\section{Nesbet's theorem: the correlation energy from double excitations}

\subsection{Definitions and statement}

Consider $N\ge 2$ electrons in the field of fixed nuclei, with the Hamiltonian
\begin{equation}
H=\sum_{k=1}^{N}h(k)+\sum_{k<l}v(k,l),
\label{eq:nes-H}
\end{equation}
where $h$ and $v$ are Hermitian and $v(k,l)=v(l,k)$. The repulsion of the nuclei is a constant that cancels from energy differences and is omitted. We fix a finite set of orthonormal spin orbitals $\varphi_p(x)$, where $x$ stands for position and spin. The operator $H$ is restricted to the antisymmetric $N$-electron space built from this set, so its eigenvalues are the full configuration interaction (full CI) energies of the basis.

The reference $\Phi$ is the normalised Slater determinant of $\varphi_1,\dots,\varphi_N$. The indices $i,j,m,n$ label these occupied orbitals, $a,b$ the remaining (virtual) orbitals, and $p,q,r,s$ orbitals of either kind. We write $h_{pq}=\langle\varphi_p|h|\varphi_q\rangle$ and
\begin{equation}
\begin{aligned}
\langle pq|rs\rangle&=\int\varphi_p^*(x)\varphi_q^*(x')\,v\,\varphi_r(x)\varphi_s(x')\,dx\,dx',\\
\langle pq\|rs\rangle&=\langle pq|rs\rangle-\langle pq|sr\rangle .
\end{aligned}
\end{equation}
The antisymmetrised integral changes sign when either its first or its second pair of indices is exchanged. The reference energy and the Fock matrix are defined by
\begin{equation}
E_{\rm ref}=\sum_i h_{ii}+\frac12\sum_{ij}\langle ij\|ij\rangle,
\qquad
f_{pq}=h_{pq}+\sum_j\langle pj\|qj\rangle .
\label{eq:nes-fock}
\end{equation}
At this stage the orbitals need not be optimised in any sense.

The phases of the excited determinants are fixed by substitution in place. In the single $\Phi_i^a$, the orbital $\varphi_a$ takes the position of $\varphi_i$. In the double $\Phi_{ij}^{ab}$, $\varphi_a$ takes the position of $\varphi_i$ and $\varphi_b$ that of $\varphi_j$. Let $\Psi$ be an eigenstate of $H$ with energy $E$ that is not orthogonal to $\Phi$. It can then be scaled to intermediate normalisation, $\langle\Phi|\Psi\rangle=1$, and expanded as
\begin{equation}
\Psi=\Phi+\sum_{ia}c_i^a\,\Phi_i^a+\sum_{i<j}\sum_{a<b}c_{ij}^{ab}\,\Phi_{ij}^{ab}+\Psi_{\ge3},
\label{eq:nes-ci}
\end{equation}
where $\Psi_{\ge3}$ collects the triple and higher substitutions. Nesbet's theorem states that
\begin{equation}
\Delta E\equiv E-E_{\rm ref}=\sum_{ia}f_{ia}\,c_i^a+\sum_{i<j}\sum_{a<b}\langle ij\|ab\rangle\,c_{ij}^{ab}.
\label{eq:nes-main}
\end{equation}
When $\Phi$ is the Hartree--Fock determinant and $\Psi$ is the ground state, $\Delta E$ is the correlation energy of the basis, $E_{\rm corr}=E-E_{\rm HF}$.

\subsection{First derivation: projection in the determinant basis}

In terms of creation and annihilation operators with the fermion anticommutation relations, the Hamiltonian is $H=H_1+H_2$, where
\begin{equation}
H_1=\sum_{pq}h_{pq}\,\hat a_p^\dagger\hat a_q,
\qquad
H_2=\frac14\sum_{pqrs}\langle pq\|rs\rangle\,\hat a_p^\dagger\hat a_q^\dagger\hat a_s\hat a_r .
\end{equation}
Substitution in place corresponds to $\Phi_i^a=\hat a_a^\dagger\hat a_i\Phi$ and $\Phi_{ij}^{ab}=\hat a_a^\dagger\hat a_b^\dagger\hat a_j\hat a_i\Phi$. We first find the vector $H\Phi$.

An annihilator acting on $\Phi$ gives zero unless its orbital is occupied. In $H_1\Phi$ we may therefore put $q=i$. The creator then either refills $i$ or fills a virtual orbital, since the other occupied orbitals are still full:
\begin{equation}
H_1\Phi=\sum_i h_{ii}\,\Phi+\sum_{ia}h_{ai}\,\Phi_i^a .
\end{equation}
In $H_2\Phi$ we put $r=i$ and $s=j$ with $i\ne j$. Each of the two creators must refill $i$, refill $j$ or fill a virtual orbital, which leaves three cases.

If both holes are refilled, $(p,q)$ is $(i,j)$ or $(j,i)$. The integral and the operator product both change sign between these choices, so each contributes $\langle ij\|ij\rangle\Phi$, and the prefactor $1/4$ becomes $1/2$.

If one hole is refilled, $(p,q)$ is $(a,j)$, $(j,a)$, $(a,i)$ or $(i,a)$. The first choice contributes
\begin{equation}
\langle aj\|ij\rangle\,\hat a_a^\dagger\hat a_j^\dagger\hat a_j\hat a_i\Phi=\langle aj\|ij\rangle\,\Phi_i^a .
\end{equation}
The other three give the same sum after antisymmetry is used and $i$ and $j$ are renamed, so the prefactor cancels. The term $j=i$ may be included because its integral vanishes.

If neither hole is refilled, the contribution is $\langle ab\|ij\rangle\Phi_{ij}^{ab}$. Both factors are antisymmetric in $i,j$ and in $a,b$, so the prefactor is absorbed by the restrictions $i<j$ and $a<b$.

Adding $H_1\Phi$ to these three contributions and using the definitions \eqref{eq:nes-fock}, we obtain
\begin{equation}
H\Phi=E_{\rm ref}\,\Phi+\sum_{ia}f_{ai}\,\Phi_i^a+\sum_{i<j}\sum_{a<b}\langle ab\|ij\rangle\,\Phi_{ij}^{ab}.
\label{eq:nes-HPhi}
\end{equation}
This vector contains no triple or higher substitution, and $\langle\Phi|H|\Phi\rangle=E_{\rm ref}$.

Now project the Schr\"odinger equation on the reference:
\begin{equation}
\langle\Phi|(H-E)|\Psi\rangle=0 .
\label{eq:nes-proj}
\end{equation}
Hermiticity and intermediate normalisation turn this into $E=\langle H\Phi|\Psi\rangle$. Insert \eqref{eq:nes-HPhi} and \eqref{eq:nes-ci}. Distinct determinants are orthonormal, so $\Psi_{\ge3}$ drops out and
\begin{equation}
E=E_{\rm ref}+\sum_{ia}f_{ai}^*\,c_i^a+\sum_{i<j}\sum_{a<b}\langle ab\|ij\rangle^*\,c_{ij}^{ab}.
\end{equation}
Since $f_{ai}^*=f_{ia}$ and $\langle ab\|ij\rangle^*=\langle ij\|ab\rangle$, this is \eqref{eq:nes-main}.

The higher substitutions act on the energy through the values of the coefficients. Projection on a double gives $Ec_{ij}^{ab}=\langle H\Phi_{ij}^{ab}|\Psi\rangle$. By the argument that led to \eqref{eq:nes-HPhi}, $H\Phi_{ij}^{ab}$ contains determinants that differ from $\Phi_{ij}^{ab}$ in up to two orbitals, and these include triples and quadruples of $\Phi$.

\subsection{Second derivation: imaginary-time decay and pair functions}

The second derivation starts from an initial-value problem and works with functions of the electron coordinates. For a real parameter $\tau\ge0$ with the dimension of an inverse energy, define
\begin{equation}
\Psi_\tau=e^{-\tau H}\Phi,\qquad
S(\tau)=\langle\Phi|\Psi_\tau\rangle,\qquad
\mathcal E(\tau)=-\frac{d\ln S}{d\tau}.
\end{equation}
We evaluate the decay rate $\mathcal E$ once from the spectrum and once by integration over coordinates.

\paragraph{The rate from the spectrum.}
Let $P_\kappa$ project on the eigenspace of $H$ with eigenvalue $E_\kappa$, and let $w_\kappa=\langle\Phi|P_\kappa|\Phi\rangle$. Keep the levels with $w_\kappa>0$ and number them so that $E_0<E_1<\cdots$. The spectral theorem gives
\begin{equation}
\Psi_\tau=\sum_\kappa e^{-\tau E_\kappa}P_\kappa\Phi,
\qquad
S(\tau)=\sum_\kappa w_\kappa e^{-\tau E_\kappa}>0 .
\end{equation}
Thus $\mathcal E(\tau)$ is the mean of the $E_\kappa$ with the probabilities $\rho_\kappa=w_\kappa e^{-\tau E_\kappa}/S$. Relative to the term $\kappa=0$, every other term decays as $e^{-\tau(E_\kappa-E_0)}$, so for $\tau\to\infty$
\begin{equation}
\mathcal E(\tau)\to E_0,
\qquad
\frac{\Psi_\tau}{S(\tau)}\to\frac{P_0\Phi}{w_0}.
\label{eq:nes-limit}
\end{equation}
The limiting vector is an eigenstate with energy $E_0$, and its overlap with $\Phi$ is $1$. In this derivation it is the state $\Psi$, and $E=E_0$. Differentiating the mean gives
\begin{equation}
\frac{d\mathcal E}{d\tau}=-\sum_\kappa\rho_\kappa\,(E_\kappa-\mathcal E)^2\le0 ,
\label{eq:nes-mono}
\end{equation}
so the limit is approached from above.

\paragraph{The rate from the coordinates.}
For any antisymmetric function $G$, each of the $N!$ terms of the determinant $\Phi$ makes the same contribution to the overlap. Hence
\begin{equation}
\langle\Phi|G\rangle=\sqrt{N!}\int\varphi_1^*(x_1)\cdots\varphi_N^*(x_N)\,G\,dx_1\cdots dx_N ,
\label{eq:nes-product}
\end{equation}
and the same holds for any other determinant with its own ordered list of orbitals. Apply this to $G=H\Psi_\tau=-\partial_\tau\Psi_\tau$. The orbital product lies within the basis, so the restriction of $H$ has no effect on the integral and \eqref{eq:nes-H} can be inserted term by term.

In the term $h(i)$, every coordinate other than $x_i$ can be integrated before the operator acts. In the term $v(i,j)$ the same is true of every coordinate other than $x_i$ and $x_j$. These integrations define one-electron functions and pair functions,
\begin{equation}
\begin{aligned}
u_i(x_i)&=\frac{\sqrt{N!}}{S}\int\Psi_\tau\prod_{m\ne i}\varphi_m^*(x_m)\,dx_m ,\\
u_{ij}(x_i,x_j)&=\frac{\sqrt{N!}}{S}\int\Psi_\tau\prod_{m\ne i,j}\varphi_m^*(x_m)\,dx_m ,
\end{aligned}
\end{equation}
in terms of which
\begin{equation}
\mathcal E(\tau)=\sum_i\langle\varphi_i|h|u_i\rangle+\sum_{i<j}\langle\varphi_i\varphi_j|v|u_{ij}\rangle .
\label{eq:nes-rate}
\end{equation}
Here $\varphi_i\varphi_j$ is a plain product of two orbitals.

Antisymmetry fixes the form of these functions. For an occupied $m\ne i$, the overlap $\langle\varphi_m|u_i\rangle$ contains $\varphi_m^*(x_i)\varphi_m^*(x_m)$. This factor is symmetric in two coordinates in which $\Psi_\tau$ is antisymmetric, so the overlap vanishes. For the same reason $u_{ij}$ is orthogonal, in either argument, to every occupied orbital other than $\varphi_i$ and $\varphi_j$. It also inherits from $\Psi_\tau$ the antisymmetry in its two arguments.

The remaining expansion coefficients follow from \eqref{eq:nes-product}. The coefficient of $\varphi_i$ in $u_i$ and that of $\varphi_i\varphi_j$ in $u_{ij}$ equal $S/S=1$. Replacing one or both of these orbitals by virtual ones gives the ratios
\begin{equation}
c_i^a(\tau)=\frac{\langle\Phi_i^a|\Psi_\tau\rangle}{S},
\qquad
c_{ij}^{ab}(\tau)=\frac{\langle\Phi_{ij}^{ab}|\Psi_\tau\rangle}{S}.
\end{equation}
With the abbreviation $[pq]=\varphi_p(x_i)\varphi_q(x_j)-\varphi_q(x_i)\varphi_p(x_j)$, the complete expansions are therefore
\begin{equation}
\begin{aligned}
u_i&=\varphi_i+\sum_a c_i^a(\tau)\,\varphi_a ,\\
u_{ij}&=[ij]+\sum_a c_i^a(\tau)\,[aj]+\sum_b c_j^b(\tau)\,[ib]+\sum_{a<b}c_{ij}^{ab}(\tau)\,[ab].
\end{aligned}
\end{equation}
Insert them in \eqref{eq:nes-rate} and use $\langle\varphi_i\varphi_j|v|[pq]\rangle=\langle ij\|pq\rangle$:
\begin{equation}
\begin{aligned}
\mathcal E(\tau)={}&\sum_i h_{ii}+\sum_{i<j}\langle ij\|ij\rangle+\sum_{ia}h_{ia}\,c_i^a(\tau)\\
&+\sum_{i<j}\Big(\sum_a\langle ij\|aj\rangle\,c_i^a(\tau)+\sum_b\langle ij\|ib\rangle\,c_j^b(\tau)\Big)\\
&+\sum_{i<j}\sum_{a<b}\langle ij\|ab\rangle\,c_{ij}^{ab}(\tau).
\end{aligned}
\end{equation}
The first two sums are $E_{\rm ref}$. In the second sum of the middle line, exchange the names $i$ and $j$, rename $b$ as $a$, and use $\langle ji\|ja\rangle=\langle ij\|aj\rangle$. It then supplies the terms with $j<i$ that the first sum of that line lacks. The total coefficient of $c_i^a(\tau)$ is $h_{ia}+\sum_j\langle ij\|aj\rangle=f_{ia}$, and so
\begin{equation}
\mathcal E(\tau)-E_{\rm ref}=\sum_{ia}f_{ia}\,c_i^a(\tau)+\sum_{i<j}\sum_{a<b}\langle ij\|ab\rangle\,c_{ij}^{ab}(\tau)
\label{eq:nes-tau}
\end{equation}
for every $\tau\ge0$. By \eqref{eq:nes-limit}, the left side tends to $\Delta E$ and the coefficients tend to those of $\Psi$. This proves \eqref{eq:nes-main} a second time.

\subsection{What each route assumes}

Both routes use orthonormal orbitals, a single determinant as reference, a Hermitian Hamiltonian with one- and two-electron terms, and a non-zero overlap between the reference and the state. The two-electron form of $H$ ends the formula at the doubles: it limits the number of annihilators to two in the first route, and the number of unintegrated coordinates to two in the second. Neither route expands in powers of the interaction, so neither requires small coefficients or a large weight of the reference.

The first route uses the operator algebra and the single scalar equation \eqref{eq:nes-proj}. It makes no use of the position of $E$ in the spectrum, so it covers every eigenstate that overlaps $\Phi$, excited or degenerate states included. Equation \eqref{eq:nes-proj} also holds for an eigenvector of $H$ within any subspace that contains $\Phi$, provided that $E$ is the eigenvalue in that subspace. A truncated CI therefore satisfies \eqref{eq:nes-main} with its own coefficients and its own energy. Agreement between the two sides of \eqref{eq:nes-main} does not show that the coefficients are those of full CI.

The second route replaces the operator algebra by antisymmetry in the coordinates, and it constructs the eigenstate by taking a limit. The limit uses a lowest level among those that overlap $\Phi$, separated from the others by a gap, which the finite basis guarantees. This route reaches one state, the projection of $\Phi$ on that level. If $\Phi$ is orthogonal to the ground level, the state reached is an excited one.

In return, the second route fixes a sign. The coefficients in \eqref{eq:nes-tau} vanish at $\tau=0$, so $\mathcal E(0)=E_{\rm ref}$, and \eqref{eq:nes-mono} gives
\begin{equation}
E\le\mathcal E(\tau)\le E_{\rm ref}.
\label{eq:nes-bound}
\end{equation}
For this state $\Delta E$ is negative unless $\Phi$ is itself an eigenstate. The bound belongs to the coefficients generated by $e^{-\tau H}$ and does not extend to arbitrary ones. Indeed, the right side of \eqref{eq:nes-main} is linear in the coefficients, so multiplying those of $\Psi$ by a factor greater than $1$ gives a value below a negative $\Delta E$.

\subsection{Hartree--Fock and Brueckner references, and pair energies}

The singles term in \eqref{eq:nes-main} vanishes if either of its factors does. The orbital variation $\varphi_i\to\varphi_i+\lambda\varphi_a$, with complex $\lambda$, turns $\Phi$ into $\Phi+\lambda\Phi_i^a$ and leaves the norm unchanged to first order. By \eqref{eq:nes-HPhi} and \eqref{eq:nes-ci}, the first-order changes of the reference energy and of the squared overlap are
\begin{equation}
\delta E_{\rm ref}=2\,{\rm Re}\,(\lambda f_{ia}),
\qquad
\delta|\langle\Phi|\Psi\rangle|^2=2\,{\rm Re}\,(\lambda^*c_i^a).
\end{equation}
A Hartree--Fock determinant is defined here as one whose energy is stationary under all these variations. It has $f_{ia}=0$, which is Brillouin's theorem. A determinant optimised under a constraint that excludes some of the variations need not meet this condition.

A Brueckner determinant is one whose squared overlap with $\Psi$ is stationary, so that $c_i^a=0$. Such a determinant exists. The normalised determinants form a compact set that spans the $N$-electron space, so the squared overlap attains a positive maximum on it.

For either reference, the theorem becomes a sum over occupied pairs:
\begin{equation}
\Delta E=\sum_{i<j}e_{ij},
\qquad
e_{ij}=\sum_{a<b}\langle ij\|ab\rangle\,c_{ij}^{ab}.
\label{eq:nes-pairs}
\end{equation}
For the ground state, this sum is $E_{\rm corr}$ with Hartree--Fock orbitals. With Brueckner orbitals it is measured from the energy $E_{\rm B}$ of the Brueckner determinant, so for the same state
\begin{equation}
E_{\rm corr}=(E_{\rm B}-E_{\rm HF})+\sum_{i<j}e_{ij}.
\label{eq:nes-brueckner}
\end{equation}

To find how the pair energies depend on the choice of orbitals within a given determinant, regard them as the diagonal elements of the matrix
\begin{equation}
K_{ij,mn}=\sum_{a<b}\langle ij\|ab\rangle\,c_{mn}^{ab},\qquad i<j,\quad m<n .
\end{equation}
Under a unitary mixing of the virtual orbitals, the integrals and the coefficients transform with mutually conjugate matrices, and $K$ is unchanged. A unitary mixing $\varphi_i\to\sum_m\varphi_mT_{mi}$ of the occupied orbitals multiplies $\Phi$ by a phase, which the normalisation transfers to $\Psi$. The coefficients $c_{ij}^{ab}=\langle\Phi|\hat a_i^\dagger\hat a_j^\dagger\hat a_b\hat a_a|\Psi\rangle$ then acquire two factors of $T$ and the integrals two factors of $T^*$, so
\begin{equation}
K\to\mathcal T^\dagger K\,\mathcal T,
\qquad
\mathcal T_{mn,ij}=T_{mi}T_{nj}-T_{ni}T_{mj}.
\label{eq:nes-rotate}
\end{equation}
The matrix $\mathcal T$ is unitary because it maps one orthonormal basis of two-electron determinants on another. The trace $\Delta E$ is therefore invariant, while the individual $e_{ij}$ refer to a stated set of occupied orbitals.

\subsection{Full CI of a model dihydride}

Take a model molecule XH$_2$ with four electrons in two equivalent bonds, A and B. Each bond has one spatial orbital on X and one on its hydrogen atom, and all four orbitals are orthonormal. The labels $i=1,2,3,4$ denote the combinations A$\uparrow$, A$\downarrow$, B$\uparrow$, B$\downarrow$ of bond and spin. To each label belong a spin orbital $\mu_i$ on X and a spin orbital $\nu_i$ on hydrogen. Let $\sigma_i^z$ be the occupation of $\mu_i$ minus that of $\nu_i$, and let $\sigma_i^x$ transfer an electron between the two in either direction.

The model has four assumed parameters, and all numbers below are properties of this model. The hopping energy within a bond is $t=3$~eV, and the orbital on X lies $D=4$~eV below that on hydrogen. Two electrons in the same spatial orbital repel with $U=5$~eV, and the polarisations of the two bonds are coupled with strength $W=0.5$~eV.

No term moves an electron between bonds or changes its spin, so the number of electrons with each label is conserved. We work in the sector with one electron per label, which has 16 determinants. There $\sigma_i^x$ and $\sigma_i^z$ are Pauli matrices, the repulsion in bond A is $U(1+\sigma_1^z\sigma_2^z)/2$, and the Hamiltonian is
\begin{equation}
\begin{aligned}
H={}&U-\sum_{i=1}^4\Big(t\,\sigma_i^x+\frac D2\,\sigma_i^z\Big)+\frac U2\,(\sigma_1^z\sigma_2^z+\sigma_3^z\sigma_4^z)\\
&+W(\sigma_1^z+\sigma_2^z)(\sigma_3^z+\sigma_4^z).
\end{aligned}
\end{equation}
Diagonalisation gives the lowest energy of the sector, $E=-9.0063$~eV. The off-diagonal elements are non-positive and connect all 16 determinants. By the Perron--Frobenius theorem the lowest state is non-degenerate and can be chosen with positive components. It is therefore symmetric under the exchanges $1\leftrightarrow2$ and $3\leftrightarrow4$ and under the exchange of the bonds.

Choose occupied orbitals $\varphi_i$ and virtual orbitals $\varphi_{i'}$ that depend on one angle $0<\theta<\pi$:
\begin{equation}
\varphi_i=\mu_i\cos\frac\theta2+\nu_i\sin\frac\theta2,
\qquad
\varphi_{i'}=-\mu_i\sin\frac\theta2+\nu_i\cos\frac\theta2 .
\end{equation}
The reference then has positive components and overlaps the lowest state. In $\varphi_i$ the expectation values of $\sigma_i^z$ and $\sigma_i^x$ are $\cos\theta$ and $\sin\theta$. Their matrix elements between $\varphi_i$ and $\varphi_{i'}$ are $-\sin\theta$ and $\cos\theta$. It follows that
\begin{equation}
\begin{aligned}
E_{\rm ref}&=U-4t\sin\theta-2D\cos\theta+(U+4W)\cos^2\theta,\\
f\equiv f_{ii'}&=-t\cos\theta+\frac D2\sin\theta-\Big(\frac U2+2W\Big)\sin\theta\cos\theta
=\frac14\frac{dE_{\rm ref}}{d\theta}.
\end{aligned}
\end{equation}
The integral $\langle ij\|i'j'\rangle$ equals $(U/2)\sin^2\theta$ for the two pairs within a bond and $W\sin^2\theta$ for the four pairs between bonds. All other $f_{ia}$ and $\langle ij\|ab\rangle$ with $i<j$ and $a<b$ vanish, since they would change the conserved numbers.

By symmetry there are three distinct coefficients to consider: $c_1$ for a single, $c_{12}$ for a double within a bond and $c_{13}$ for a double between bonds, with the virtual labels suppressed. The theorem reads
\begin{equation}
\Delta E=4fc_1+(Uc_{12}+4Wc_{13})\sin^2\theta .
\label{eq:nes-model}
\end{equation}
Table~\ref{tab:nes-refs} evaluates it for the same full CI state expanded about three references. These are the unpolarised determinant with $\theta=\pi/2$, the Hartree--Fock determinant with $f=0$, and the Brueckner determinant with $c_1=0$. The division between reference, singles and doubles changes from column to column, and each total equals the eigenvalue.

The angle $\theta$ is varied continuously in the figure, which adds the singles term and then the doubles term to $E_{\rm ref}$ at fixed $t=3$~eV, $D=4$~eV, $U=5$~eV and $W=0.5$~eV. The singles term vanishes at the Hartree--Fock angle (HF), where $E_{\rm ref}$ has its minimum, and at the nearby Brueckner angle (B). With the doubles included, the sum stays at $E=-9.0063$~eV for every reference.

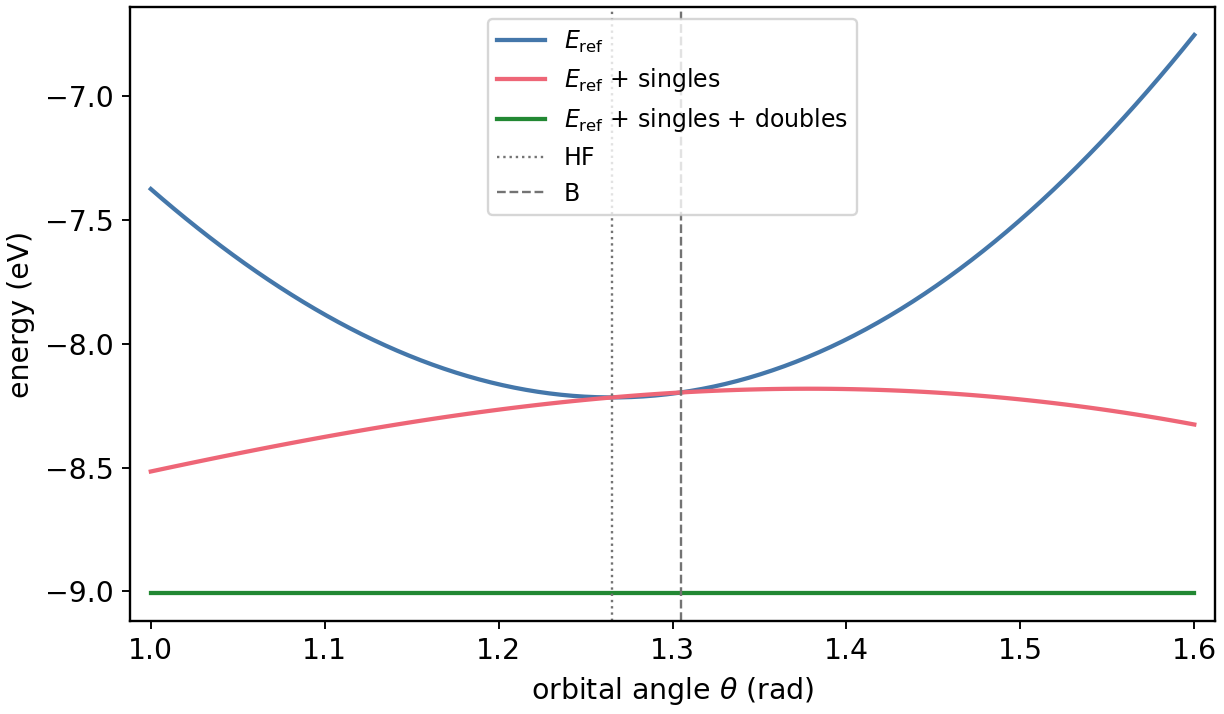

\begin{table}[ht]
\centering
\caption{Terms of Eq.~\eqref{eq:nes-model} for the lowest state of the model.}
\label{tab:nes-refs}
\begin{tabular}{lrrr}
\hline
 & Unpolarised & Hartree--Fock & Brueckner\\
\hline
$\theta$ (rad) & $\pi/2$ & $1.2651$ & $1.3048$\\
$f$ (eV) & $2.0000$ & $0$ & $0.2534$\\
$c_1$ & $-0.1614$ & $0.0239$ & $0$\\
$c_{12}$ & $-0.1462$ & $-0.1661$ & $-0.1663$\\
$c_{13}$ & $0.0078$ & $-0.0184$ & $-0.0188$\\
\hline
$E_{\rm ref}$ (eV) & $-7.0000$ & $-8.2173$ & $-8.1972$\\
Singles term (eV) & $-1.2909$ & $0$ & $0$\\
Doubles term (eV) & $-0.7154$ & $-0.7890$ & $-0.8091$\\
Total (eV) & $-9.0063$ & $-9.0063$ & $-9.0063$\\
\hline
\end{tabular}
\end{table}

The correlation energy of the ground state of this sector is $E_{\rm corr}=-0.7890$~eV. The Brueckner determinant lies $0.0201$~eV above the Hartree--Fock determinant, and by \eqref{eq:nes-brueckner} this amount must be added to its doubles term to recover $E_{\rm corr}$.

In the Hartree--Fock bond orbitals the pair energies are $e_{12}=-0.3777$~eV and $e_{13}=-0.0084$~eV, with $E_{\rm corr}=2e_{12}+4e_{13}$. The conservation laws make $K$ diagonal in these orbitals. Now replace the two occupied bond orbitals of each spin by their normalised sum and difference. Each of the four opposite-spin pairs becomes an equal-weight combination of two pairs within bonds and two pairs between bonds. By \eqref{eq:nes-rotate} its energy is $(e_{12}+e_{13})/2=-0.1931$~eV. The two same-spin pairs keep the value $e_{13}$, so the total is again $2e_{12}+4e_{13}$.

The full CI state has the quadruple coefficient $0.0274$ in Hartree--Fock orbitals, although this coefficient is absent from \eqref{eq:nes-model}. Deleting the quadruple and the four triples and diagonalising again changes $c_{12}$ from $-0.1661$ to $-0.1620$ and $c_{13}$ from $-0.0184$ to $-0.0178$. Equation \eqref{eq:nes-model} then gives $-0.7688$~eV. This is the eigenvalue of the truncated problem measured from $E_{\rm HF}$, and it amounts to $97.4$\% of $E_{\rm corr}$.

Propagation of the Hartree--Fock determinant gives the following values of the right side of \eqref{eq:nes-tau}:
\begin{center}
\begin{tabular}{lrrrrr}
\hline
$\tau$ (eV$^{-1}$) & $0.05$ & $0.10$ & $0.20$ & $0.40$ & $\infty$\\
$\mathcal E-E_{\rm HF}$ (eV) & $-0.3978$ & $-0.5919$ & $-0.7358$ & $-0.7838$ & $-0.7890$\\
\hline
\end{tabular}
\end{center}
They decrease towards $E_{\rm corr}$ within the bounds \eqref{eq:nes-bound}. The highest state of the sector is not reached by this propagation, but after normalisation to unity it contains the Hartree--Fock determinant with the non-zero weight $0.00067$, so the first derivation applies to it. Its doubles, taken in intermediate normalisation and inserted in \eqref{eq:nes-pairs}, give $31.462$~eV, equal to the height of its eigenvalue above $E_{\rm HF}$.